# Single-scattering tail behind a thin film

**Result.** A point beam enters a film of thickness $t$ at normal incidence. At radius $r$ in the exit plane, the density of electrons per unit area and per incident electron is

$$f(r)=\frac{nZ^2e^4t^3}{3E^2r^4},\qquad r\ll t .$$

Here $n$ is the number density of nuclei, $Z$ their charge number and $E$ the kinetic energy. Units are Gaussian; in SI, $e^2$ becomes $e^2/(4\pi\varepsilon_0)$.

**Premises.** The radius lies outside the multiple-scattering core, so one deflection carries the electron to $r$. Nuclei are fixed and unscreened, kinematics are nonrelativistic, and energy loss is omitted.

## Question

A model aluminium film has $Z=$ 13, thickness 80 nm and an assumed nuclear density of 6 × 10²² cm$^{-3}$. The beam energy is 40 keV. How does the density at $r=$ 20 nm, taken to lie in the tail throughout, respond to each of these changes made separately?

1. The film is thickened to 100 nm at fixed $n$.
2. The energy is raised to 50 keV.
3. The film is expanded to 100 nm at fixed areal density $nt$.

**Answer.** The density rises by a factor 1.95, falls to 0.640 of its initial value, and rises by a factor 1.56, respectively.

The density climbs most steeply when the film is thickened at fixed $n$, rises more gently when it is expanded at fixed $nt$, and falls when the energy is raised. The curves show $f$ at $r=$ 20 nm relative to its initial value, as either the thickness or the energy is multiplied by the factor on the horizontal axis, starting from 80 nm and 40 keV. The vertical line marks the factor 1.25 common to the three changes.

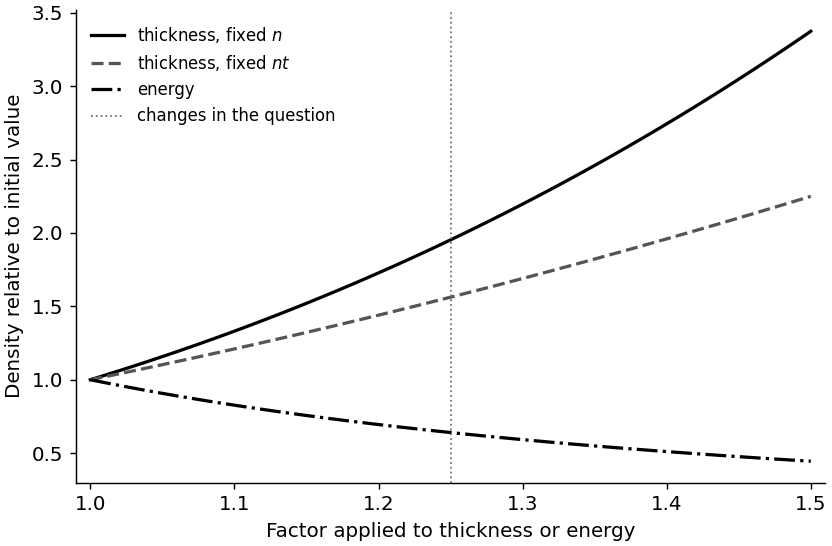

## Reasoning

A nucleus at distance $s$ before the exit plane must deflect the electron by $\theta\simeq r/s$. A longer lever arm $s$ needs a smaller angle, for which the cross-section per solid angle grows as $s^4$. The solid angle of a fixed exit area shrinks as $s^{-2}$. Each nucleus therefore contributes in proportion to $s^2$.

- **Thickening:** summing $s^2$ over the depth gives $t^3$, hence $(5/4)^3$.
- **Higher energy:** the small-angle cross-section varies as $E^{-2}$, hence $(4/5)^2$.
- **Expansion:** the number of nuclei per area stays fixed while every lever arm stretches by $5/4$, hence $(5/4)^2$. The density at $r$ rises although $n$ falls.

## Proof

Let $\rho=\sqrt{s^2+r^2}$, so that $\cos\theta=s/\rho$ and $d\Omega=s\,dA/\rho^3$. Rutherford's law,

$$\frac{d\sigma}{d\Omega}=\left(\frac{Ze^2}{4E}\right)^2\frac{1}{\sin^4(\theta/2)},$$

with $\sin^4(\theta/2)=(1-s/\rho)^2/4$ and $(\rho-s)(\rho+s)=r^2$, gives

$$\frac{d\sigma}{dA}=\frac{Z^2e^4}{4E^2r^4}\,\frac{s(\rho+s)^2}{\rho}.$$

Multiplying by $n\,ds$ and integrating from $0$ to $t$ yields the density for all forward angles:

$$F=\frac{nZ^2e^4}{4E^2r^4}\left[\frac23\left(q^3+t^3\right)-r^2q+\frac{r^3}{3}\right],\qquad q=\sqrt{t^2+r^2}.$$

For $r/t\to0$ the bracket tends to $4t^3/3$, which proves the result. The next term gives

$$\frac{F}{f}=1+\frac{r^3}{4t^3}+O\!\left(\frac{r^4}{t^4}\right).$$

## Calculation

The initial density is $f=$ 1.40 × 10⁻⁵ nm$^{-2}$. Integrating Rutherford's law over all forward angles raises it by 0.32 %. The table compares the response factors.

| Change | Factor from $f$ | Factor from $F$ |
|---|---:|---:|
| Thickness 80 → 100 nm, fixed $n$ | 1.953 | 1.950 |
| Energy 40 → 50 keV | 0.6400 | 0.6400 |
| Thickness 80 → 100 nm, fixed $nt$ | 1.562 | 1.560 |

Both columns confirm the predicted signs, and their factors agree within one percent.